# Zener current through a triangular barrier

In a reverse-biased junction, a valence electron on the p side can tunnel through the forbidden gap into an empty conduction state on the n side. This guide derives the resulting current density. At each pause, cover what follows and write down your own next step first.

## Premises and conventions

Here $q>0$ is the elementary charge, $V>0$ is the reverse bias, and $F>0$ is the magnitude of the field. $J$ is the magnitude of the current density. The coordinate $x$ runs from the p side to the n side, and $E$ is the electron energy.

1. The field is uniform between two regions of flat bands. The gap $E_g$ is the same everywhere.
2. The junction is translationally invariant in its plane, and tunnelling is elastic. Both $E$ and the transverse wavevector $\mathbf k_\perp$ are therefore conserved.
3. In the gap, the electron follows the conduction-band dispersion with a single isotropic mass $m$, down to the valence edge. Its transverse energy is $E_\perp=\hbar^2k_\perp^2/2m$.
4. The valence band supplies one incoming wave per spin for each $E$ and $\mathbf k_\perp$ used below. Its own transverse energy is neglected, so the valence turning point does not depend on $k_\perp$.
5. The transmission is the leading WKB exponential, with prefactor one.
6. Each side has a Fermi function with the common temperature $T$. The Fermi levels satisfy $E_{Fp}-E_{Fn}=qV$.
7. The n-side Fermi level lies $\zeta_n$ above the conduction edge $E_{c,n}$. The p-side Fermi level lies $\zeta_p$ below the valence edge $E_{v,p}$. Both depths are large compared with $k_BT$, and $\zeta_n$ is also large compared with the transverse energy scale $\bar E$ found below.

## Find the barrier

Put $x=0$ where the valence edge equals the electron's energy. In the uniform field,

$$E_v(x)=E-qFx,\qquad E_c(x)=E+E_g-qFx .$$

**Pause and predict.** The electron also carries transverse energy. Does this raise or lower the barrier for motion along $x$?

It raises it. Premise 3 gives

$$E=E_c(x)+E_\perp+\frac{\hbar^2k_x^2}{2m}.$$

Solve for $k_x^2$ and insert $E_c(x)$:

$$k_x^2=-\frac{2m}{\hbar^2}\left(E_g+E_\perp-qFx\right).$$

While the bracket is positive, $k_x=i\kappa$ is imaginary, with

$$\kappa(x)=\frac{\sqrt{2m(E_g+E_\perp-qFx)}}{\hbar}.$$

The barrier is a triangle of height $B=E_g+E_\perp$. It ends where $\kappa=0$, at $x_2=B/(qF)$.

## Calculate the transmission

**Pause and predict.** If the height $B$ grows, the triangle also becomes longer. Which power of $B$ should appear in the exponent?

The decay constant scales as $B^{1/2}$ and the length as $B$, so the power is $3/2$. The WKB transmission is

$$\mathcal T=\exp\left(-2\int_0^{x_2}\kappa\,dx\right).$$

Substitute $w=B-qFx$, for which $dx=-dw/(qF)$:

$$\int_0^{x_2}\kappa\,dx=\frac{\sqrt{2m}}{\hbar qF}\int_0^B w^{1/2}\,dw=\frac{2\sqrt{2m}\,B^{3/2}}{3\hbar qF}.$$

Therefore

$$\mathcal T(E_\perp)=\exp\left[-\frac{4\sqrt{2m}\,(E_g+E_\perp)^{3/2}}{3\hbar qF}\right].$$

For zero transverse energy, write $\mathcal T_0=e^{-S}$ with

$$S=\frac{4\sqrt{2m}\,E_g^{3/2}}{3\hbar qF}.$$

The total energy $E$ has dropped out: changing it shifts the triangle along $x$ without changing its shape.

## Isolate the transverse energy

**Pause and predict.** Expand the exponent to first order in $E_\perp$. What function of $E_\perp$ multiplies $\mathcal T_0$?

Let $u=E_\perp/E_g$. Since $(1+u)^{3/2}=1+\tfrac32u+\dots$,

$$\mathcal T(E_\perp)\simeq\mathcal T_0\,e^{-E_\perp/\bar E},\qquad \bar E=\frac{2E_g}{3S}=\frac{\hbar qF}{2\sqrt{2mE_g}}.$$

Transmission falls by a factor $e$ for each additional $\bar E$ of transverse energy.

The error in the integrated transmission can be bounded. For $u\ge0$, the second derivative of $(1+u)^{3/2}$ is $\tfrac34(1+u)^{-1/2}$, which lies between $0$ and $\tfrac34$. Taylor's theorem then gives

$$1+\tfrac32u\le(1+u)^{3/2}\le1+\tfrac32u+\tfrac38u^2 .$$

Define $R$ as the integral of the unexpanded $\mathcal T$ over all $E_\perp\ge0$, divided by the integral of its exponential approximation. The left inequality gives $R\le1$. For the lower bound, use the right inequality together with $e^{-y}\ge1-y$:

$$R\ge\frac{3S}{2}\int_0^\infty e^{-3Su/2}\left(1-\frac{3S}{8}u^2\right)du=1-\frac{1}{3S}.$$

The expansion thus overestimates the transverse integral, by at most the fraction $1/(3S)$ of the approximate value.

## Count the arriving electrons

Fix one spin and one $\mathbf k_\perp$. The states per unit length in an interval $dk_x$ number $dk_x/2\pi$, and they move with speed $|dE/dk_x|/\hbar$.

**Pause and predict.** Multiply these two quantities. What remains of the band structure along $x$?

Nothing remains: the arrival rate is $dE/(2\pi\hbar)$. The density of states and the velocity contain reciprocal factors.

Electrons also tunnel backwards. With the occupation factors of the initial and final states, the net rate contains

$$f_p(1-f_n)-f_n(1-f_p)=f_p-f_n .$$

Include two spins and the density $d^2k_\perp/(2\pi)^2$ of transverse states per unit area:

$$J=2q\int\frac{d^2k_\perp}{(2\pi)^2}\int\frac{dE}{2\pi\hbar}\,\mathcal T(E_\perp)\,(f_p-f_n).$$

Next, change the transverse variable. From $E_\perp=\hbar^2k_\perp^2/2m$ we have $k_\perp dk_\perp=m\,dE_\perp/\hbar^2$, so that

$$\frac{d^2k_\perp}{(2\pi)^2}\rightarrow\frac{2\pi k_\perp dk_\perp}{(2\pi)^2}=\frac{m}{2\pi\hbar^2}\,dE_\perp .$$

A final state on the n side exists if $E_\perp\le E-E_{c,n}$. With this limit written out,

$$J=\frac{qm}{2\pi^2\hbar^3}\int_{E_{c,n}}^{E_{v,p}}dE\,(f_p-f_n)\int_0^{E-E_{c,n}}dE_\perp\,\mathcal T(E_\perp).$$

## Do the two integrals

**Pause and predict.** What does the inner integral become when its upper limit is many times $\bar E$?

With the exponential approximation,

$$\int_0^{E-E_{c,n}}\mathcal T_0e^{-E_\perp/\bar E}dE_\perp=\mathcal T_0\bar E\left[1-e^{-(E-E_{c,n})/\bar E}\right].$$

Between the two Fermi levels, $E-E_{c,n}\ge\zeta_n$. Premise 7 lets us drop the last exponential, leaving $\mathcal T_0\bar E$.

**Pause and predict.** The occupation difference has thermally smeared edges. Does its area depend on temperature?

Premise 7 also lets us extend the energy limits to infinity. Let $f(E)$ be the Fermi function on the n side, so that $f_p(E)=f(E-qV)$. Then

$$\int_{-\infty}^{\infty}(f_p-f_n)\,dE=\int_0^{qV}ds\int_{-\infty}^{\infty}\left[-f'(E-s)\right]dE=qV,$$

because $f$ falls from one to zero. The smearing moves area from one side of each edge to the other, and the total stays $qV$ at any temperature.

## Assemble the result

The two integrals contribute $qV$ and $\mathcal T_0\bar E$:

$$J=\frac{qm}{2\pi^2\hbar^3}\,(qV)\,\mathcal T_0\,\frac{\hbar qF}{2\sqrt{2mE_g}} .$$

**Pause and predict.** Combine the masses before reading on. What power of $m$ survives in the prefactor?

Since $m/\sqrt{2m}=\sqrt{2m}/2$, the power is one half:

$$\boxed{J=\frac{\sqrt{2m}\,q^3FV}{8\pi^2\hbar^2\sqrt{E_g}}\exp\left[-\frac{4\sqrt{2m}\,E_g^{3/2}}{3\hbar qF}\right]}$$

Here $F$ is the field present at the bias $V$. If a change of bias also changes the field, both must be updated.

**Pause and predict.** At fixed $V$, what happens to $J$ if $F$ doubles?

The prefactor doubles and $S$ halves, so

$$\frac{J(2F)}{J(F)}=2e^{S/2}.$$

## Numerical illustration: a mercury cadmium telluride photodiode

Consider a model of a dark Hg$_{1-y}$Cd$_y$Te photodiode with $y=$ 0.22 at 77 K, under a reverse bias of 0.05 V. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Gap $E_g$ | 0.1 eV |
| Mass $m$ | 0.01 free-electron masses |
| Field $F$ | 10000 V/cm |
| Depth $\zeta_n$ | 40 meV |
| Depth $\zeta_p$ | 40 meV |

The results below therefore belong to this model.

First check its geometry. The conduction edge drops by $E_g+qV+\zeta_n+\zeta_p$ across the uniform-field region. Dividing this by $qF$ gives a thickness of 230 nm. The barrier at $E_\perp=0$ occupies $E_g/(qF)=$ 100 nm of it.

Next, evaluate the tunnelling quantities:

- The exponent is $S=$ 21.6.
- The transmission is $\mathcal T_0=$ 4.16 × 10⁻¹⁰.
- The transverse scale is $\bar E=$ 3.09 meV.
- The thermal energy is $k_BT=$ 6.64 meV.

Both depths exceed five times $k_BT$, and $\zeta_n$ exceeds five times $\bar E$. The boxed formula gives

$$J=\frac{\sqrt{2m}\,q^3FV}{8\pi^2\hbar^2\sqrt{E_g}}\,\mathcal T_0$$

with the value 1.04 × 10⁻⁵ A/cm².

**Pause and predict.** Restore the finite energy limits, the thermal occupations and the unexpanded $\mathcal T(E_\perp)$. Should the current rise or fall?

It falls. The finite limits remove positive contributions, and the unexpanded transmission lies below its exponential approximation. Numerical evaluation of the double integral gives 1.02 × 10⁻⁵ A/cm², which is 0.985 times the boxed result.

Finally, halve the thickness of the uniform-field region while keeping the bias, gap and depths fixed. The field doubles, and the boxed formula multiplies the current density by 9.81 × 10⁴, to 1.02 A/cm².

Halving the thickness moves the junction from the lower to the upper marked point in the plot of the boxed $J$ against $F$, drawn for three gaps at $V=$ 0.05 V and a mass of 0.01 free-electron masses. A larger gap lowers the current density at every field shown and makes it rise more steeply with $F$. Each curve flattens towards high field on the logarithmic scale.

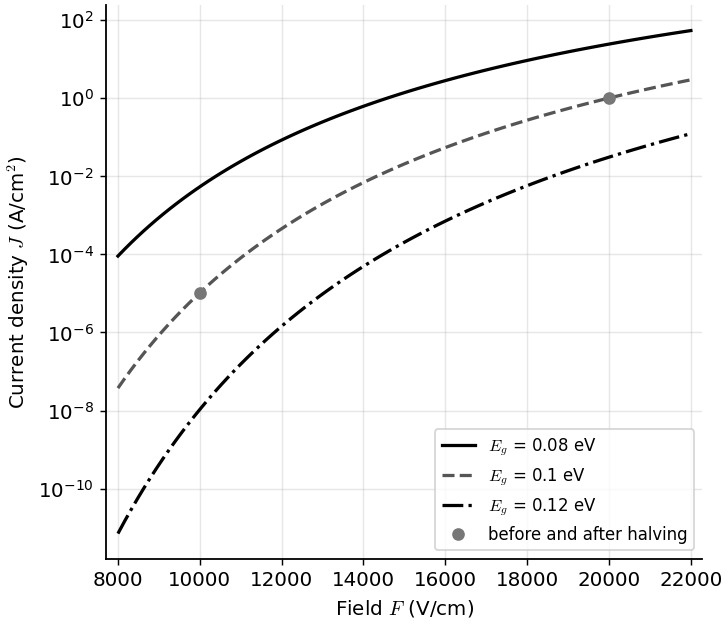

